\section*{Triangle-to-hexagon transition of WS$_2$ islands with two edge terminations}

\subsection*{Model and conventions}

A single-layer WS$_2$ island is a threefold-symmetric polygon whose edges run along zigzag directions. Three edges of type $A$, length $L_A$, alternate with three of type $B$, length $L_B$, and all interior angles of the hexagon are $120^\circ$. No other edge orientation is admitted. Edge $A$ is a tungsten row carrying $p$ added sulfur atoms per repeat. Edge $B$ ends in a sulfur row with $q$ atoms per repeat. The repeat is one lattice constant $d$, so that $p$ and $q$ take the values 0, 1 or 2.

The free energies per length of the two edges are $a>0$ and $b>0$. Edge lines are placed so that the polygon has the area $\Omega=\sqrt3\,d^2/2$ per tungsten atom, up to a remainder that doesn't depend on size. Corner terms are taken as independent of size.

The vapour fixes the chemical potentials $\mu_{\mathrm W}$ and $\mu_{\mathrm S}$ per atom. With $G_b$ the free energy of the extended layer per formula unit, the driving force for growth is
\begin{equation}
g=\mu_{\mathrm W}+2\mu_{\mathrm S}-G_b>0 .
\end{equation}
The sulfur potential $u$ is $\mu_{\mathrm S}$ counted from a reference setting. Temperature, $g$, $p$ and $q$ stay fixed while $u$ varies.

\subsection*{Statements}

\textbf{1. Shape.} At fixed area the edge free energy is least for
\begin{equation}\label{shape}
L_A:L_B=(2b-a):(2a-b),\qquad \tfrac12<\frac ab<2 .
\end{equation}
For $a/b\le\frac12$ the island is a triangle bounded by $A$ edges, and for $a/b\ge2$ a triangle bounded by $B$ edges.

\textbf{2. Inversion.} A hexagonal island in equilibrium with the vapour obeys
\begin{equation}\label{inv}
a=\frac{g\,(L_A+2L_B)}{3d^2},\qquad
b=\frac{g\,(2L_A+L_B)}{3d^2},
\end{equation}
and hence
\begin{equation}\label{ratio}
r\equiv\frac ab=\frac{L_A+2L_B}{2L_A+L_B}.
\end{equation}
The ratio needs no knowledge of $g$.

\textbf{3. Termination.} The edge energies depend linearly on the sulfur potential:
\begin{equation}\label{slopes}
\frac{da}{du}=-\frac{n_A}{d},\quad \frac{db}{du}=-\frac{n_B}{d},\qquad
n_A=p-\tfrac23,\quad n_B=q-\tfrac43 .
\end{equation}
Edge lengths measured at several $u$ therefore count the sulfur atoms on each edge.

\subsection*{Proof of the shape}

Lay an $A$ edge at the bottom. Going up, the width of the hexagon first grows from $L_A$ to $L_A+L_B$ over the height $\sqrt3L_B/2$, then shrinks to $L_B$ over the height $\sqrt3L_A/2$. The two trapezoids add up to
\begin{equation}\label{area}
S=\frac{\sqrt3}{4}\left(L_A^2+4L_AL_B+L_B^2\right).
\end{equation}
The edge free energy is $E=3(aL_A+bL_B)$. Since $E$ scales with length and $S$ with length squared, minimising $E$ at fixed $S$ means minimising $E^2/S$. With $t=L_B/L_A$,
\begin{equation}
\frac{E^2}{S}=12\sqrt3\,F(t),\qquad F(t)=\frac{(a+bt)^2}{1+4t+t^2},
\end{equation}
and differentiation gives
\begin{equation}\label{deriv}
F'(t)=\frac{2(a+bt)\left[(2b-a)t-(2a-b)\right]}{(1+4t+t^2)^2}.
\end{equation}
The sign of $F'$ is that of the square bracket. Three cases follow.

If $\frac12<a/b<2$, both $2b-a$ and $2a-b$ are positive. The bracket changes from negative to positive at $t=(2a-b)/(2b-a)$, which is the single minimum and proves Eq.~(\ref{shape}).

If $a/b\le\frac12$, then $2a-b\le0$ and $2b-a>0$. The bracket is positive for all $t>0$, so the minimum lies at $t=0$: the $B$ edges have vanished.

If $a/b\ge2$, then $2b-a\le0$ and $2a-b>0$. The bracket is negative for all $t$, and the minimum is approached as $t\to\infty$: the $A$ edges have vanished.

The transition is continuous. Inserting the optimal $t$ and comparing with the $A$ triangle gives
\begin{equation}\label{gain}
\left(\frac{E^2}{S}\right)_{t=0}-\left(\frac{E^2}{S}\right)_{\min}=4\sqrt3\,(2a-b)^2 .
\end{equation}
The gain from cutting the corners vanishes quadratically at $b=2a$, while the length of the new edges vanishes linearly in $2a-b$.

\subsection*{Proof of the inversion}

Apart from a constant, the grand potential of the island is its edge free energy less $g$ for each formula unit:
\begin{equation}\label{grand}
\Phi=3(aL_A+bL_B)-\frac{gS}{\Omega}
=3(aL_A+bL_B)-\frac{g}{2d^2}\left(L_A^2+4L_AL_B+L_B^2\right).
\end{equation}
Equilibrium with the vapour requires $\Phi$ to be stationary:
\begin{equation}
3a=\frac{g}{d^2}(L_A+2L_B),\qquad 3b=\frac{g}{d^2}(2L_A+L_B).
\end{equation}
This is Eq.~(\ref{inv}). Solved for the lengths it reads
\begin{equation}\label{lengths}
L_A=\frac{d^2}{g}(2b-a),\qquad L_B=\frac{d^2}{g}(2a-b),
\end{equation}
in agreement with Eq.~(\ref{shape}). The stationary island is a minimum with respect to shape at fixed area. With respect to size at fixed shape it is a maximum, because the edge term grows linearly and the area term quadratically. It is the critical island, which separates shrinking from growing ones.

A triangle gives less information. With $L_B=0$ the side yields $a=gL_A/(3d^2)$, but $b$ no longer enters the shape. All that follows for it is the bound $b\ge2a$.

\subsection*{Proof of the sulfur count}

Let the island contain $N_{\mathrm W}$ tungsten and $N_{\mathrm S}$ sulfur atoms, and let $X=N_{\mathrm S}-2N_{\mathrm W}$ be its sulfur excess. From the free energy $G$ of the island,
\begin{equation}
\Phi=G-\mu_{\mathrm W}N_{\mathrm W}-\mu_{\mathrm S}N_{\mathrm S}
=\left(G-G_bN_{\mathrm W}-\mu_{\mathrm S}X\right)-gN_{\mathrm W}.
\end{equation}
The bracket is the edge free energy plus a corner constant. For given atoms and temperature, $G$ doesn't depend on $\mu_{\mathrm S}$, so the derivative of the bracket with respect to $u$ is $-X$. Writing $X=3(n_AL_A+n_BL_B)/d+\text{const}$ and comparing the coefficients of $L_A$ and $L_B$ gives the derivatives in Eq.~(\ref{slopes}).

It remains to count. Take a triangle of tungsten atoms with $m$ atoms per side, and put a sulfur pair at the centre of every small tungsten triangle that points the same way as the large one. There are $m(m-1)/2$ such centres. The sides are bare tungsten edges, $p=0$. Now cut from each corner a tungsten triangle with $k$ atoms per side, $2k<m$, but leave the $k$ sulfur pairs that bridge the newly exposed tungsten row. The new edges are $B$ edges with $q=2$, and each corner has lost $k(k-1)/2$ pairs. Thus
\begin{equation}
N_{\mathrm W}=\frac{m(m+1)}2-\frac{3k(k+1)}2,\qquad
N_{\mathrm S}=m(m-1)-3k(k-1).
\end{equation}
An $A$ edge now has $i=m-1-2k$ repeats and a $B$ edge has $j=k$. Substitution gives
\begin{equation}\label{count}
X=-2m+6k=-2i+2j-2 .
\end{equation}
The lengths $L_A$ and $L_B$ differ from $id$ and $jd$ by constants, which leaves the coefficients unchanged. With three edges of each kind, $n_A=-\frac23$ for $p=0$ and $n_B=\frac23$ for $q=2$. Adding $p$ atoms per repeat on $A$ and removing $2-q$ per repeat on $B$ gives Eq.~(\ref{slopes}).

\subsection*{Problem}

Critical WS$_2$ islands are measured at three sulfur potentials and one temperature. The following values are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
$u$ (eV) & $L_A$ (nm) & $L_B$ (nm)\\ \hline
-0.20 & 42.0 & 19.6\\
0 & 49.1 & 12.7\\
0.20 & 55.3 & 6.9
\end{tabular}
\end{center}

Each length has an independent standard error $\sigma=$ 0.5 nm. The driving force, common to all settings, is $g=$ 10.0 meV per formula unit with an independent standard error $\sigma_g=$ 0.3 meV. The potentials $u$ are taken as free of error. For $d$ the compiled bulk value 3.153 \AA{} at 300 K (arXiv:1605.07067) is used, also without error.

Find the edge energies at $u=0$, the terminations $p$ and $q$, and the sulfur potential $u^*$ at which the hexagon becomes a triangle.

\subsection*{Solution}

\textbf{Ratios.} Equation~(\ref{ratio}) applies to each island separately. Its derivatives with respect to $L_A$ and $L_B$ are $-3L_B/(2L_A+L_B)^2$ and $3L_A/(2L_A+L_B)^2$, so to first order in the errors
\begin{equation}\label{sr}
\sigma_r=\frac{3\sigma\sqrt{L_A^2+L_B^2}}{(2L_A+L_B)^2}.
\end{equation}
In the order of the table, $r$ is 0.784 $\pm$ 0.006, 0.672 $\pm$ 0.006 and 0.588 $\pm$ 0.006. All three values lie between $\frac12$ and 1, and they fall towards $\frac12$ as $u$ rises. The $A$ edge has the lower energy, and the triangle ahead is bounded by $A$ edges.

\textbf{Straight lines.} By Eqs.~(\ref{slopes}) and (\ref{lengths}) both lengths are linear in $u$. For settings $-\delta$, 0 and $\delta$, least squares gives the value at $u=0$ as the mean $\bar L$ of the three lengths, and the slope as
\begin{equation}
s=\frac{L(\delta)-L(-\delta)}{2\delta}.
\end{equation}
The variances are $\sigma^2/3$ for $\bar L$ and $\sigma^2/(2\delta^2)$ for $s$. Their covariance vanishes, because the two outer lengths enter the slope with opposite signs and the mean with equal ones. The data give $\bar L_A=$ 48.8 nm, $\bar L_B=$ 13.1 nm, $s_A=$ 33.2 nm/eV and $s_B=$ −31.8 nm/eV.

Linearity can be tested. The second difference $L(-\delta)-2L(0)+L(\delta)$ vanishes for a straight line and has the standard error $\sqrt6\,\sigma$. For both edges its magnitude is below this error.

\textbf{Edge energies.} Equation~(\ref{inv}) is linear in the lengths with coefficients 1 and 2. The length errors therefore enter with the factor $1^2+2^2=5$, and
\begin{equation}\label{sa}
\sigma_a^2=\frac53\left(\frac{g\sigma}{3d^2}\right)^2+\left(\frac{a\,\sigma_g}{g}\right)^2,
\end{equation}
with $b$ in place of $a$ for the other edge. At $u=0$,
\begin{center}
$a=$ 2.51 $\pm$ 0.078 eV/nm,\qquad
$b=$ 3.71 $\pm$ 0.11 eV/nm.
\end{center}
The length errors alone would give 0.022 eV/nm for either edge. The larger part of both errors comes from $g$. It shifts $a$ and $b$ by the same factor and leaves their ratio alone.

\textbf{Terminations.} From Eqs.~(\ref{inv}) and (\ref{slopes}),
\begin{equation}\label{nfit}
n_A=-\frac{g}{3d}(s_A+2s_B),\qquad n_B=-\frac{g}{3d}(2s_A+s_B),
\end{equation}
and the errors follow as before, now with the variance of the slopes:
\begin{equation}\label{sn}
\sigma_{n}^2=\frac52\left(\frac{g\sigma}{3d\,\delta}\right)^2+\left(\frac{n\,\sigma_g}{g}\right)^2 .
\end{equation}
Since $p$ and $q$ differ from $n_A$ and $n_B$ by constants, they have the same errors:
\begin{center}
$p=$ 0.986 $\pm$ 0.043,\qquad $q=$ 0.966 $\pm$ 0.043.
\end{center}
Both agree with 1 within one standard error and lie more than ten standard errors from 0 and from 2. Within the model each edge carries one sulfur atom per repeat: $p=q=1$.

\textbf{Transition.} The hexagon ends where $L_B=0$, that is, at $2a=b$. The fitted line gives $u^*=-\bar L_B/s_B$. Because mean and slope are uncorrelated,
\begin{equation}\label{su}
\sigma_{u^*}=\frac{\sigma}{|s_B|}\sqrt{\frac13+\frac{u^{*2}}{2\delta^2}} .
\end{equation}
The result is $u^*=$ 0.412 $\pm$ 0.025 eV. It lies outside the measured interval, and the second term under the root, which comes from the slope, exceeds the first. The extrapolation rests on the premise that $p$ and $q$ don't change up to $u^*$. The side of the triangle at the transition is $\bar L_A+s_Au^*=$ 62.5 nm.

Neither $g$ nor $d$ enters $u^*$. A common scale error of all lengths cancels in $u^*$ and in $r$, whereas it multiplies $a$, $b$, $n_A$ and $n_B$ by its own factor.

The sulfur potential $u$ runs along the horizontal axis of the plot, which shows the measured edge lengths and their least-squares lines at fixed temperature and $g=$ 10.0 meV. As $u$ rises, $L_A$ grows and $L_B$ shrinks. The line for $L_B$, extended beyond the last measured point, reaches zero at $u^*=$ 0.412 eV, where the hexagon becomes a triangle.

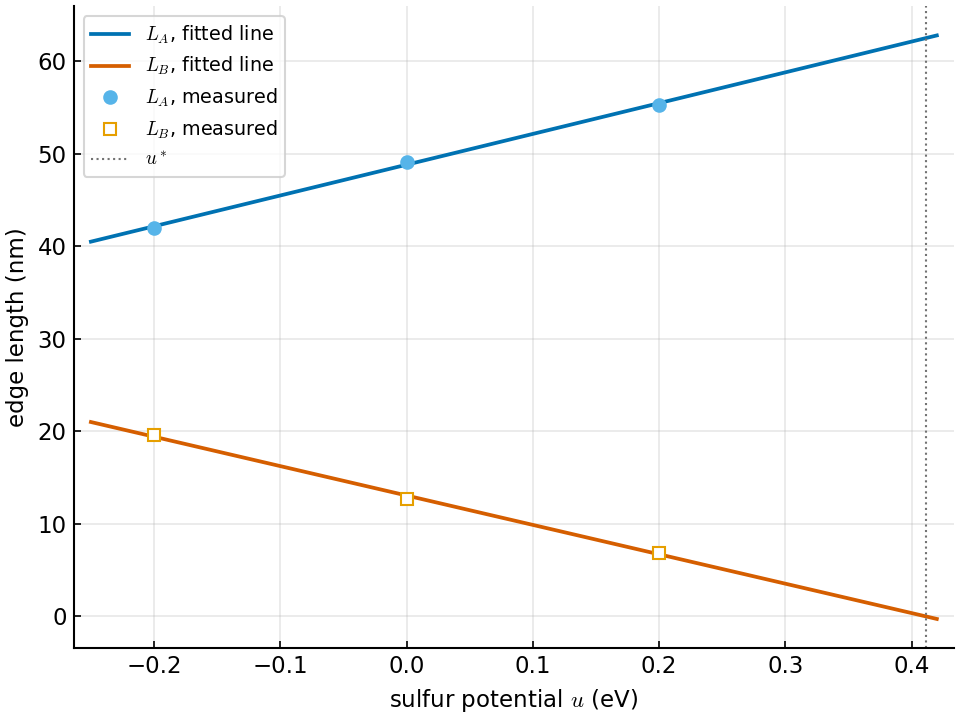

\textbf{Check of the driving force.} With $p=q=1$ one has $n_A=\frac13$ and $n_B=-\frac13$. Equations~(\ref{slopes}) and (\ref{lengths}) then fix both slopes:
\begin{equation}
s_A=\frac dg(n_A-2n_B)=\frac dg,\qquad s_B=\frac dg(n_B-2n_A)=-\frac dg .
\end{equation}
Hence $g=2d/(s_A-s_B)$. The variance of $s_A-s_B$ is $\sigma^2/\delta^2$, so that
\begin{equation}
\frac{\sigma_g'}{g}=\frac{\sigma}{\delta\,(s_A-s_B)} .
\end{equation}
The slopes give $g=$ 9.70 $\pm$ 0.37 meV. This differs from the stated driving force by less than the combined standard error, so the integer terminations, the lengths and the driving force are consistent.